# Tunnel current through an oxide with a charged sheet inside the barrier

## Model and conventions

An oxide of thickness $t$ and uniform permittivity $\varepsilon$ lies between two ideal conductors. The cathode, which stands for the silicon, ends at $x=0$, and the anode begins at $x=t$. The voltage $V$ across the oxide is held fixed, and $F=V/t$ is the field in the uncharged oxide. Fields count as positive when they drive electrons toward the anode, and $q>0$ is the elementary charge.

The trapped charge is a uniform, immobile sheet of $Q$ per unit area at $x=s$, with $Q>0$ for holes. It acts on the electrons through its mean electrostatic potential. A *weak sheet* means first order in $\eta=Q/(\varepsilon F)$, and a *thick oxide* means the limit $t\to\infty$ at fixed $F$ and $s$.

Let $U(x)$ be the conduction band edge of the oxide, measured from the Fermi level of the cathode. It starts at $U(0)=\Phi$, taken to be independent of $Q$, and obeys $dU/dx=-q\mathcal F(x)$, where $\mathcal F$ is the local field. The model omits the image force on the tunnelling electron. We require $\mathcal F>0$ throughout and $qV>\Phi$, so that $U$ passes through zero at a single turning point $x_*$ inside the oxide. Electrons tunnel elastically with a constant mass $m$, and their transmission at the Fermi level is taken in the WKB form $e^{-G}$, with

$$G=\frac{2}{\hbar}\int_0^{x_*}\sqrt{2mU(x)}\,dx. \tag{1}$$

Without charge the barrier is the triangle $U_0=\Phi-qFx$. Its turning point is $x_t=\Phi/(qF)$, and (1) gives

$$G_0=\frac{B}{F},\qquad B=\frac{4\sqrt{2m}\,\Phi^{3/2}}{3q\hbar}, \tag{2}$$

where $B$ is the Fowler–Nordheim slope field.

The cathode supplies electrons as a free-electron gas at zero temperature. Those whose energy of motion normal to the interface lies between $E$ and $E+dE$ below the Fermi level arrive with current density $CE\,dE$, where $C$ is a constant, and they meet a barrier of height $\Phi+E$. We linearise their exponent as $G+G'E$, with $G'=\partial G/\partial\Phi$ at fixed fields, and extend the integral over $E$ to infinity:

$$J=C\int_0^\infty E\,e^{-G-G'E}\,dE=\frac{C\,e^{-G}}{G'^2}. \tag{3}$$

For the uncharged oxide $G_0'=3B/(2\Phi F)$, and (3) is the Fowler–Nordheim law $J_0\propto F^2e^{-B/F}$. The sheet changes the logarithm of the current by

$$\ln\frac{J}{J_0}=\Lambda+P,\qquad \Lambda=G_0-G,\qquad P=-2\ln\frac{G'}{G_0'}. \tag{4}$$

Thus $\Lambda$ is the change of $\ln J$ with the prefactor held fixed, and $P$ is the contribution of the prefactor.

The numerical example is a model of SiO₂ on silicon with three assumed parameters: a barrier height of 3 eV, a tunnelling mass of 0.5 electron masses and a relative permittivity of 4. All numerical results belong to this model. The field is 10 MV/cm, and holes of areal density 10¹² cm⁻² sit 1 nm from the cathode. Then $B$ = 251 MV/cm, $G_0$ = 25.1, $x_t$ = 3 nm and $\eta$ = 0.0452.

## A wrong attempt

**The following argument is wrong, and so is its result.** The equations labelled W are not valid for a sheet inside the barrier.

*Step 1.* Let $F_1$ be the field between the cathode and the sheet, and $F_2$ the field between the sheet and the anode. Gauss's law and the fixed voltage require

$$F_1-F_2=\frac{Q}{\varepsilon},\qquad F_1s+F_2(t-s)=Ft, \tag{5}$$

with the solution

$$F_1=F+\frac{Q}{\varepsilon}\left(1-\frac{s}{t}\right),\qquad F_2=F-\frac{Q}{\varepsilon}\,\frac{s}{t}. \tag{6}$$

*Step 2.* The electrons leave from the cathode, so the attempt puts the cathode field into the Fowler–Nordheim exponent:

$$G=\frac{B}{F_1}\qquad\text{(wrong).} \tag{W1}$$

*Step 3.* For a weak sheet, $1/F-1/F_1=(F_1-F)/F^2$. With the abbreviation

$$K=\frac{BQ}{\varepsilon F^2}=G_0\,\eta \tag{7}$$

the attempt arrives at

$$\Lambda=K\left(1-\frac{s}{t}\right)\;\longrightarrow\;K\quad\text{for a thick oxide}\qquad\text{(wrong).} \tag{W2}$$

In the example this wrong answer is $\Lambda$ = 1.14, which would multiply the current by 3.11 at fixed prefactor.

## The symptom

The thick-oxide form of (W2) does not depend on the position of the sheet. Let the sheet approach the cathode. As $s\to0$, the region with field $F_1$ shrinks to nothing, and (6) gives $F_2\to F$. The barrier returns to the uncharged triangle, because the sheet and the opposite charge that it induces on the cathode cancel. Equation (1) therefore demands $\Lambda\to0$, whereas (W2) gives $\Lambda\to K$. The attempt predicts a change of current through an unchanged barrier.

The same reasoning gives a test at finite $s$. Integrating the fields (6) shows that the sheet shifts the band edge by

$$\delta U(x)=-\frac{qQ}{\varepsilon}\left[\min(x,s)-\frac{xs}{t}\right]. \tag{8}$$

For $Q>0$ no point is lowered by more than $\Delta=qQs/\varepsilon$. A triangle of height $\Phi-\Delta$ and field $F$ thus lies nowhere above the true barrier, and by (1) its exponent cannot exceed the true one. To first order in $Q$,

$$\Lambda\le G_0'\,\Delta=\frac32\,K\,\frac{s}{x_t}. \tag{9}$$

The thick-oxide answer $\Lambda=K$ violates this bound whenever $s<2x_t/3$. In the example $\Delta$ = 45.2 meV, and the bound is $\Lambda\le$ 0.568. The wrong value 1.14 is larger than the value obtained by lowering the entire barrier by $\Delta$.

## The faulty line

Step 1 is correct, and Step 3 is a correct expansion of (W1). The fault lies in (W1) itself. Since $U$ falls monotonically, $v=U/\Phi$ can serve as the variable of integration in (1). With $dx=-\Phi\,dv/(q\mathcal F)$,

$$G=B\int_0^1\frac{3}{2}\sqrt v\;\frac{dv}{\mathcal F(v)}. \tag{10}$$

The weight $\tfrac32\sqrt v$ integrates to one. Hence $G/B$ is an average of the reciprocal field over the whole forbidden region.

Line (W1) replaces this average by $1/F_1$, as though the cathode field persisted up to the turning point. When the sheet lies inside the barrier, the field drops to $F_2$ at $x=s$ and the band edge bends there. A band edge without this bend has no jump in field and so, by Gauss's law, no charge at $s$. The attempt has computed the exponent of an *uncharged* oxide at the voltage $F_1t$.

In a thick oxide that substitute barrier is lowered by $qQx/\varepsilon$ at every $x$, while the true lowering (8) stops growing at the sheet. At $x=x_t$ in the example, the attempt lowers the band edge by 136 meV instead of 45.2 meV.

## The mended derivation

### The exponent of the bent barrier

The height of the barrier at the sheet, in units of $\Phi$, is

$$u=1-\frac{qF_1s}{\Phi}.$$

The sheet lies inside the barrier when $u>0$. The field is then $F_1$ for $u<v<1$ and $F_2$ for $0<v<u$, and (10) gives

$$G=B\left[\frac{1-u^{3/2}}{F_1}+\frac{u^{3/2}}{F_2}\right]. \tag{11}$$

Using $F_1-F_2=Q/\varepsilon$, we can write this as

$$G=\frac{B}{F_1}+\frac{BQ}{\varepsilon F_1F_2}\,u^{3/2}. \tag{12}$$

The first term is (W1), and the second is the term that the attempt lost. It is positive for holes, so the attempt makes the barrier too transparent. It is also of first order in $Q$, like the effect being calculated, so weakening the sheet does not remove the relative error.

Because the second term already carries a factor $Q$, a weak sheet allows us to set $F_1=F_2=F$ and $u=1-s/x_t$ in it. It becomes $K(1-s/x_t)^{3/2}$. Subtracting this from the contribution $K(1-s/t)$ of the first term gives

$$\Lambda=K\left[1-\frac{s}{t}-\left(1-\frac{s}{x_t}\right)^{3/2}\right],\qquad s<x_t. \tag{13}$$

If the sheet lies beyond the turning point, the field is $F_1$ throughout the forbidden region. Equation (10) then gives $G=B/F_1$, and a weak sheet gives $\Lambda=K(1-s/t)$. This is the case in which the reasoning of the attempt is valid.

For a weak sheet in a thick oxide at fixed voltage, with $\sigma=s/x_t$, the result is

$$\boxed{\;\Lambda=\frac{BQ}{\varepsilon F^2}\,w(\sigma),\qquad w(\sigma)=\begin{cases}1-(1-\sigma)^{3/2}, & \sigma<1,\\[2pt] 1, & \sigma\ge1.\end{cases}\;} \tag{14}$$

The function $w$ is the share of the weight in (10) that lies between the cathode and the sheet. It rises continuously from zero at the cathode to one at $x_t$, so a sheet just beyond $x_t$ gives the full value $K$.

Both symptoms have disappeared. The response vanishes at $s=0$, and since $w$ is concave with initial slope $3/2$, it obeys $w\le3\sigma/2$, which is the bound (9). Concavity also gives $w\ge\sigma$ for $\sigma\le1$. The term $s/t$ dropped from (13) is therefore at most a fraction $x_t/t$ of the term $w$ that is kept.

The test against the bound (9) is shown in the figure, which plots $\Lambda$ against the position of a weak sheet of 10¹² holes per cm² in a thick oxide at $F$ = 10 MV/cm. The correct response (14) rises from zero along the bound, stays below it, and reaches $K$ = 1.14 at the turning point $x_t$ = 3 nm. The wrong response (W2) equals $K$ at every position, so it violates the bound for $s$ below 2 nm and agrees with (14) only for $s\ge x_t$.

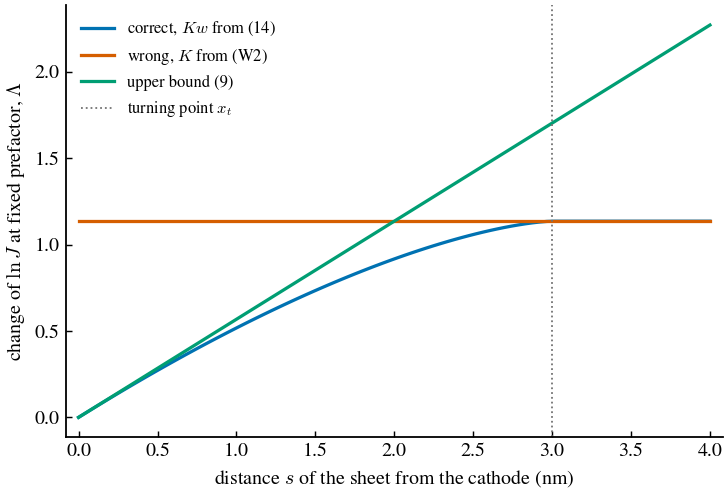

### A check by perturbing the barrier

Equation (1) can also be varied directly. The shift of the turning point contributes nothing at first order, because the integrand vanishes there. Inserting the thick-oxide form of (8) and writing $y=x/x_t$,

$$\Lambda=-\frac{\sqrt{2m}}{\hbar}\int_0^{x_t}\frac{\delta U}{\sqrt{U_0}}\,dx=\frac34K\int_0^1\frac{\min(y,\sigma)}{\sqrt{1-y}}\,dy.$$

For $\sigma<1$, integration by parts turns the last integral into $2\int_0^\sigma\sqrt{1-y}\,dy=\tfrac43w(\sigma)$, which reproduces (14).

### The prefactor

In differentiating (11) with respect to $\Phi$ at fixed fields, we use $B\propto\Phi^{3/2}$ and $Bu^{3/2}\propto(\Phi-qF_1s)^{3/2}$. This gives

$$G'=\frac{3B}{2\Phi}\left[\frac{1-u^{1/2}}{F_1}+\frac{u^{1/2}}{F_2}\right]. \tag{15}$$

The bracket has the form of that in (11), with the power $1/2$ in place of $3/2$. The same expansion, for a weak sheet at $\sigma<1$ in a thick oxide, yields

$$P=2\eta\left[1-(1-\sigma)^{1/2}\right],\qquad \frac{P}{\Lambda}=\frac{2F/B}{1+(1-\sigma)^{1/2}+(1-\sigma)}. \tag{16}$$

For $\sigma\ge1$ the prefactor contributes $P=2\eta$. The ratio $P/\Lambda$ thus lies between $2F/(3B)$ and $2F/B$, and (14) gives the whole first-order change of $\ln J$ up to a relative correction of at most $2F/B$. In the example $P/\Lambda$ = 3.21 %.

## The size of the error

For a weak sheet in a thick oxide, the wrong response exceeds the correct one by the factor $1/w$. This factor depends on $s/x_t$ and is independent of the charge density, the tunnelling mass and the permittivity.

The holes of the example sit at $\sigma$ = 0.333, where $w$ = 0.456. The correct response is $\Lambda$ = 0.517, against the wrong value 1.14, which is too large by a factor of 2.19. At fixed prefactor the current rises by a factor of 1.68 instead of 3.11, so the attempt overestimates the current itself by 86 %.

The table repeats the comparison as the simplifications are removed one at a time. Its unexpanded rows use (11) and (15) for the bent barrier, and $G=B/F_1$ with a prefactor proportional to $F_1^2$ for the attempt. The last row takes a thickness of 20 nm at the same $F$.

| Treatment | Change of $\ln J$, wrong | Change of $\ln J$, correct | Ratio |
|---|---|---|---|
| Thick oxide, first order, fixed prefactor | 1.14 | 0.517 | 2.19 |
| Thick oxide, unexpanded, fixed prefactor | 1.09 | 0.515 | 2.11 |
| Thick oxide, unexpanded, with prefactor | 1.17 | 0.532 | 2.21 |
| Finite thickness, unexpanded, with prefactor | 1.12 | 0.472 | 2.37 |

In every row the wrong change is more than twice the correct one. Each of the three refinements alters the correct value by less than the omission of the bend does.

At the same field, the error grows as the sheet moves toward the cathode:

| $s$ (nm) | $w$ | Wrong $\Lambda$ divided by correct $\Lambda$ |
|---|---|---|
| 2.5 | 0.932 | 1.07 |
| 2 | 0.808 | 1.24 |
| 1 | 0.456 | 2.19 |
| 0.5 | 0.239 | 4.18 |
| 0.25 | 0.122 | 8.17 |

For $s\ll x_t$ the factor approaches $2x_t/(3s)$, and the correct response becomes proportional to $Qs$, the magnitude of the dipole moment per unit area formed by the sheet and its induced charge.

When a change of current is used to infer the trapped charge, the error runs the other way. By (14), a given $\Lambda$ at one field fixes the product $Qw$, so reading it with (W2) returns $Qw$ in place of $Q$. In the example the 10¹² cm⁻² trapped holes would be reported as 4.56 × 10¹¹ cm⁻², and 54.4 % of the charge would be missed.